# Trap quasi-Fermi levels of a Si/SiO₂ interface under injection

Dear colleague,

When you inject carriers at your Si/SiO₂ interface, a continuum of interface states is filled from both bands at once. Two energies then organise the occupation: a trap quasi-Fermi level for electrons, $E_{tn}$, and one for holes, $E_{tp}$. Under strong injection, the states that lie between them and many $kT$ from either have nearly the same occupation and recombine at nearly the same rate. I derive this twice, by a balance of average fluxes and by a probabilistic argument, and then list what each derivation assumes.

## Conventions and shared premises

The band edges at the interface are $E_c$ and $E_v$, with $E_g=E_c-E_v$. The free-carrier densities there, per volume, are $n$ and $p$; they are held fixed and are non-degenerate. The interface has $D(E)$ states per area and energy. Each state holds zero or one electron, with any degeneracy factor set to one, and exchanges carriers with the two bands but not with other states. The capture coefficients $c_n$ and $c_p$ do not depend on $E$.

An empty state captures an electron at the rate $c_n n$, and a filled one captures a hole at the rate $c_p p$. A filled state emits its electron to the conduction band at the rate $e_n$. An empty state emits a hole, that is, takes an electron from the valence band, at the rate $e_p$.

In equilibrium each band balances separately against the state. With the Fermi occupation $f_{eq}$ this means $e_n f_{eq}=c_n n_0(1-f_{eq})$ and $e_p(1-f_{eq})=c_p p_0 f_{eq}$, where $n_0$ and $p_0$ are the equilibrium densities. With the Boltzmann forms of $n_0$ and $p_0$,

$$e_n=c_nN_c\,e^{(E-E_c)/kT},\qquad e_p=c_pN_v\,e^{(E_v-E)/kT}.$$

Here $N_c$ and $N_v$ are the effective densities of states. I assume that injection leaves these emission rates unchanged. Their product does not depend on energy:

$$e_ne_p=c_nc_p n_i^2,\qquad n_i^2=N_cN_v e^{-E_g/kT}.$$

Let $S=c_nn+c_pp$ be the sum of the capture rates, and $f_0=c_nn/S$. I define $E_{tn}$ as the energy where $e_n=S$, and $E_{tp}$ as the energy where $e_p=S$:

$$E_{tn}=E_c+kT\ln\frac{S}{c_nN_c},\qquad E_{tp}=E_v-kT\ln\frac{S}{c_pN_v}.$$

Three abbreviations shorten the algebra:

$$a=\frac{e_n}{S}=e^{(E-E_{tn})/kT},\quad b=\frac{e_p}{S}=e^{(E_{tp}-E)/kT},\quad q=ab=e^{-(E_{tn}-E_{tp})/kT}.$$

The product of the emission rates gives $q=c_nc_pn_i^2/S^2$. Since $S^2\ge 4c_nc_pnp$, it follows that

$$q\le\frac{n_i^2}{4np}.$$

Injection means $np>n_i^2$, so $q<1/4$ and $E_{tn}$ lies above $E_{tp}$. Strong injection, $np\gg n_i^2$, makes $q\ll1$ and puts many $kT$ between the levels.

## First derivation: balance of average fluxes

**Occupation.** In the steady state, the average flux that fills the states at energy $E$ equals the flux that empties them:

$$(c_nn+e_p)(1-f)=(c_pp+e_n)f.$$

Solving for $f$ and dividing numerator and denominator by $S$ gives

$$f=\frac{c_nn+e_p}{S+e_n+e_p}=\frac{f_0+b}{1+a+b}.$$

Now compare this with a staircase of two Fermi steps. Let $F(\epsilon)=1/(1+e^{\epsilon/kT})$, so that $F(E-E_{tn})=1/(1+a)$ and $F(E-E_{tp})=b/(1+b)$. The trial form is

$$f_*=f_0F(E-E_{tn})+(1-f_0)F(E-E_{tp}).$$

Over the common denominator $(1+a)(1+b)=1+a+b+q$, its numerator is $f_0+b+(1-f_0)q$. Subtracting $f$ leaves

$$f_*-f=\frac{q\,(1-f_0-f)}{(1+a)(1+b)}.$$

Both $f_0$ and $f$ lie between 0 and 1, so $|f_*-f|<q$ at every energy. Under strong injection the occupation is therefore this staircase. Reading down in energy, it rises from 0 to the plateau $f_0$ at $E_{tn}$, and from $f_0$ to 1 at $E_{tp}$. The plateau value is

$$f_0=\frac{c_nn}{c_nn+c_pp}.$$

**Recombination.** The net electron flux from the conduction band into one state is $r=c_nn(1-f)-e_nf$. Inserting $f$, the terms $c_nn\,e_n$ cancel:

$$r=\frac{c_nc_p(np-n_i^2)}{S+e_n+e_p}=r_0\left(1-\frac{n_i^2}{np}\right)\frac{1}{1+a+b},\qquad r_0=\frac{c_nc_pnp}{c_nn+c_pp}.$$

The difference of the two Fermi steps is

$$\Delta F=F(E-E_{tn})-F(E-E_{tp})=\frac{1-q}{(1+a)(1+b)}.$$

It gives the last factor of $r$ as

$$\frac{1}{1+a+b}=\frac{\Delta F}{1-q}\left(1+\frac{q}{1+a+b}\right).$$

For $q\ll1$ and $np\gg n_i^2$ the rate per state is thus $r_0\,\Delta F$, and the recombination rate per area is

$$R=r_0\int D(E)\,\Delta F\,dE.$$

Here $D$ is continued smoothly beyond the band edges, and the levels lie many $kT$ inside the gap, where that continuation has little weight. Let $N(E)$ be an antiderivative of $D$. Integration by parts turns the integral into the average of $N(E_{tn}+\epsilon)-N(E_{tp}+\epsilon)$ over the weight $-dF/d\epsilon$. This weight is even in $\epsilon$ and has the variance $\pi^2(kT)^2/3$. Expanding to second order in $\epsilon$,

$$R=r_0\left\{\int_{E_{tp}}^{E_{tn}}D\,dE+\frac{\pi^2}{6}(kT)^2\left[D'(E_{tn})-D'(E_{tp})\right]\right\}.$$

For a polynomial $D$ of degree two or less, the expansion ends here. For a constant or linear $D$ the second term vanishes, and $R$ is $r_0$ times the number of states between the two levels. For a curved $D$ this count is the leading term, provided that $D$ changes little over $kT$.

## Second derivation: the last ring decides

**Occupation.** Take a single state and give it four independent Poisson clocks. Two are filling clocks, with the rates $c_nn$ and $e_p$. Two are emptying clocks, with the rates $c_pp$ and $e_n$. A filling ring fills the state if it is empty and does nothing if it is full. An emptying ring empties the state if it is full and does nothing if it is empty. These rules reproduce the four transition rates.

After any filling ring the state is full, whatever it was before, and after any emptying ring it is empty. The state at this moment is therefore decided by the most recent ring alone. For independent Poisson clocks, the most recent ring belongs to a given clock with a probability equal to its share of the total rate $\Lambda=S+e_n+e_p$. The probability of finding the state full is thus

$$f=\frac{c_nn}{\Lambda}+\frac{e_p}{\Lambda}.$$

No flux balance was solved. The levels now have a direct meaning: at $E_{tn}$ the electron-emission clock rings as often as both capture clocks together, and at $E_{tp}$ the hole-emission clock does.

Far inside the window, in units of $kT$, almost every last ring is a capture. A fraction $c_nn/S=f_0$ of the captures are electron captures, which gives the plateau.

For the cut-offs, divide the energy axis at the midpoint of the two levels, where $a=b=\sqrt q$. In the upper half $b\le\sqrt q$, and

$$f-\frac{f_0}{1+a}=\frac{b\,(1+a-f_0)}{(1+a)(1+a+b)}$$

lies between 0 and $\sqrt q$. In the lower half $a\le\sqrt q$. Exchanging the roles of electrons and holes shows that $1-f$ exceeds $(1-f_0)/(1+b)$ by less than $\sqrt q$. Under strong injection, then,

$$f=\frac{f_0}{1+e^{(E-E_{tn})/kT}}\ \text{(upper half)},\qquad 1-f=\frac{1-f_0}{1+e^{(E_{tp}-E)/kT}}\ \text{(lower half)}.$$

Each is a Fermi cut-off, scaled by the plateau value of the electron or hole occupation.

**Recombination.** A ring is independent of all earlier rings. An electron-capture ring therefore finds the state empty with the probability $(c_pp+e_n)/\Lambda$, and an electron-emission ring finds it full with the probability $(c_nn+e_p)/\Lambda$. The net number of electrons taken from the conduction band per time is

$$r=\frac{c_nn(c_pp+e_n)-e_n(c_nn+e_p)}{\Lambda}=\frac{c_nc_p(np-n_i^2)}{\Lambda}.$$

Now take a constant $D$ and extend it over all energies. The integral required is that of $S/\Lambda$, the probability that the last ring was a capture. Measure energy from the midpoint as $x$, in units of $kT$, and define $\eta>0$ by $\cosh\eta=1/(2\sqrt q)$, which is possible because $q<1/4$. Then

$$\frac{S}{\Lambda}=\frac{1}{1+2\sqrt q\cosh x}=\frac{\cosh\eta}{\cosh x+\cosh\eta}.$$

An antiderivative of $\sinh\eta/(\cosh x+\cosh\eta)$ is

$$\ln\frac{\cosh[(x+\eta)/2]}{\cosh[(x-\eta)/2]}.$$

It runs from $-\eta$ to $\eta$ as $x$ runs over the real line. Hence

$$R=D\,kT\,\frac{c_nc_p(np-n_i^2)}{S}\;2\eta\coth\eta .$$

This holds at any injection level, for the constant and unbounded $D$. For small $q$, with $L=\ln(1/q)=(E_{tn}-E_{tp})/kT$,

$$2\eta\coth\eta=L+2q(L-1)+\dots$$

The corrections vanish as $q\to0$. Strong injection thus gives

$$R=\frac{c_nc_pnp}{c_nn+c_pp}\,D\,(E_{tn}-E_{tp}),$$

which is the count of states found in the first derivation.

## A model interface in numbers

Take $T=$ 300 K and the silicon gap of 1.12 eV (compiled value at 300 K, Wing 2021). The remaining material parameters are assumed, so the results belong to the model:

- $N_c=$ 3 × 10¹⁹ cm$^{-3}$ and $N_v=$ 2 × 10¹⁹ cm$^{-3}$;
- $c_n=$ 10⁻⁸ cm³/s and $c_p=$ 10⁻⁹ cm³/s;
- a constant $D=$ 10¹¹ cm$^{-2}$ eV$^{-1}$ across the gap.

The injection is prescribed as $n=$ 10¹⁴ cm$^{-3}$ and $p=$ 5 × 10¹⁴ cm$^{-3}$ at the interface.

The capture rates add up to $S=$ 1.50 × 10⁶ s$^{-1}$, and the plateau is $f_0=$ 0.667. The electron level lies 0.316 eV below $E_c$, and the hole level lies 0.246 eV above $E_v$. They are 0.559 eV apart, or 21.6 $kT$, which gives $q=$ 4.08 × 10⁻¹⁰.

| Position | $E-E_v$ (eV) | $f$ | $S/\Lambda$ |
|---|---|---|---|
| $E_{tp}-3kT$ | 0.168 | 0.984 | 0.0474 |
| $E_{tp}$ | 0.246 | 0.833 | 0.500 |
| midpoint | 0.525 | 0.667 | 1.00 |
| $E_{tn}$ | 0.804 | 0.333 | 0.500 |
| $E_{tn}+3kT$ | 0.882 | 0.0316 | 0.0474 |

At each level the recombination per state has fallen to half its plateau value.

With rising energy, the occupation steps down from 1 to the plateau $f_0$ at $E_{tp}$ and from $f_0$ to 0 at $E_{tn}$, while the recombination per state, which is proportional to $S/\Lambda$, is flat between the two levels and dies away outside them. The curves show $f$ and $S/\Lambda$ across the gap of the model interface at $T=$ 300 K, with $n=$ 10¹⁴ cm$^{-3}$ and $p=$ 5 × 10¹⁴ cm$^{-3}$ held fixed.

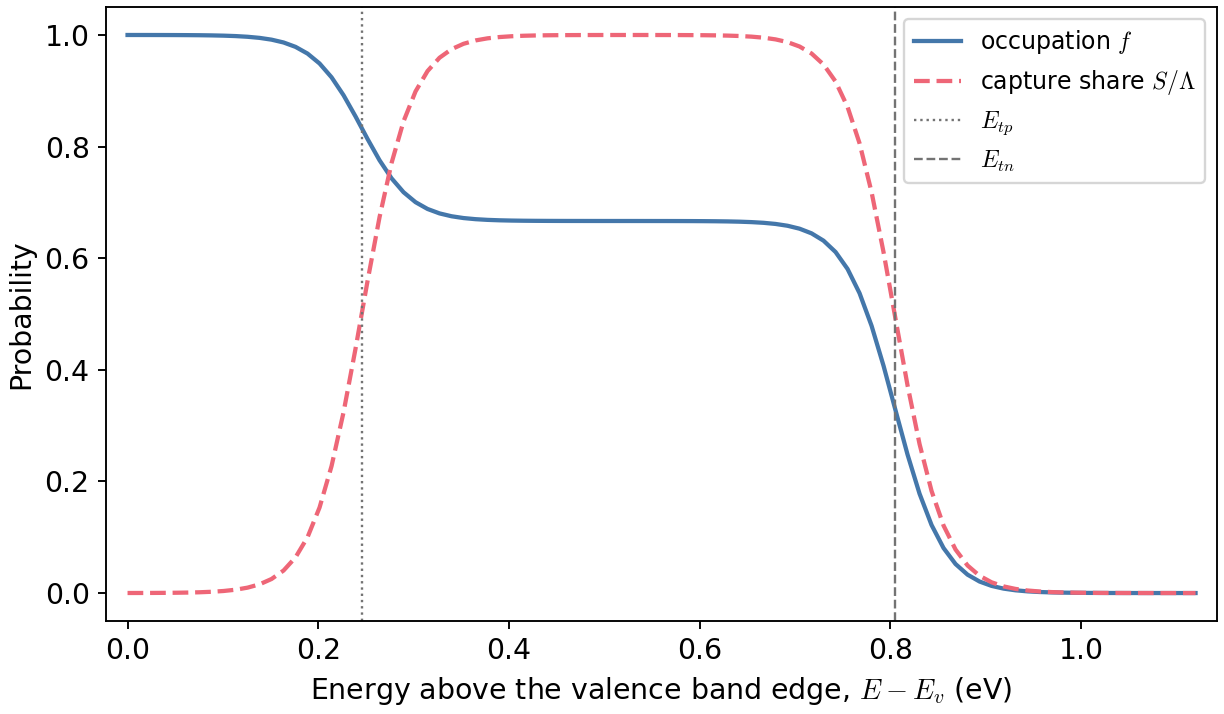

Many $kT$ inside the window, each state recombines at nearly the rate $r_0=$ 3.33 × 10⁵ pairs per second, and the interface recombines $R=$ 1.86 × 10¹⁶ cm$^{-2}$ s$^{-1}$. Ending $D$ at the band edges removes the tails of $S/\Lambda$ outside the gap. Their area is less than $kT[S/(c_nN_c)+S/(c_pN_v)]$, which is a fraction 3.70 × 10⁻⁶ of the window.

Integrating the staircase $f_*$ over the gap, with both levels many $kT$ inside it, gives the density of electrons held in the interface states:

$$n_t=D\left[f_0(E_{tn}-E_v)+(1-f_0)(E_{tp}-E_v)\right].$$

For the model this is 6.18 × 10¹⁰ cm$^{-2}$.

## Two consequences for your measurement

**The trap levels are not the free-carrier quasi-Fermi levels.** Those are $E_{Fn}=E_c+kT\ln(n/N_c)$ and $E_{Fp}=E_v-kT\ln(p/N_v)$. Substitution gives

$$E_{tn}=E_{Fn}-kT\ln f_0,\qquad E_{tp}=E_{Fp}+kT\ln(1-f_0).$$

The recombination window is therefore wider than $E_{Fn}-E_{Fp}$ by $-kT\ln[f_0(1-f_0)]$, which is at least $2kT\ln2$. In the model the free-carrier levels are 0.520 eV apart.

**Recombination grows faster than the injection.** Multiply both $n$ and $p$ by a factor $g$. The plateau $f_0$ stays, $r_0$ grows by $g$, and each level moves outward by $kT\ln g$. For constant $D$, with the levels still many $kT$ inside the gap,

$$\frac{R(g)}{g}=r_0D\left[(E_{tn}-E_{tp})+2kT\ln g\right],$$

where $r_0$, $E_{tn}$ and $E_{tp}$ are the values at $g=1$. Plotted against $\ln g$, this is a straight line, and its intercept divided by its slope is $(E_{tn}-E_{tp})/2kT$. In the model, $g=$ 10 raises $R$ by a factor of 12.1.

## What each route assumes

Both routes use the shared premises: fixed and non-degenerate $n$ and $p$, energy-independent $c_n$ and $c_p$, single-electron states that communicate with the bands alone, and emission rates as in equilibrium. Both need $np\gg n_i^2$ for the final window formula.

**The flux balance** assumes a steady state and average fluxes proportional to the filled or empty fraction. It makes no statement about the waiting times of a single state. Its staircase deviates from $f$ by less than $q$. Its count of states admits a $D(E)$ that varies slowly over $kT$.

**The clock argument** assumes that the events on each state are memoryless, with rates constant in time, and that at least one ring has occurred. If $n$ and $p$ are switched on at $t=0$ and then held, no ring has occurred up to $t$ with the probability $e^{-\Lambda t}$, so

$$f(t)=f(\infty)+[f(0)-f(\infty)]\,e^{-\Lambda t}.$$

Since $\Lambda>S$, every state relaxes with a time constant shorter than $1/S$, which is 0.667 µs in the model. The closed form with $\eta$ requires a constant $D$ without band-edge limits, and in return it holds for weak injection too.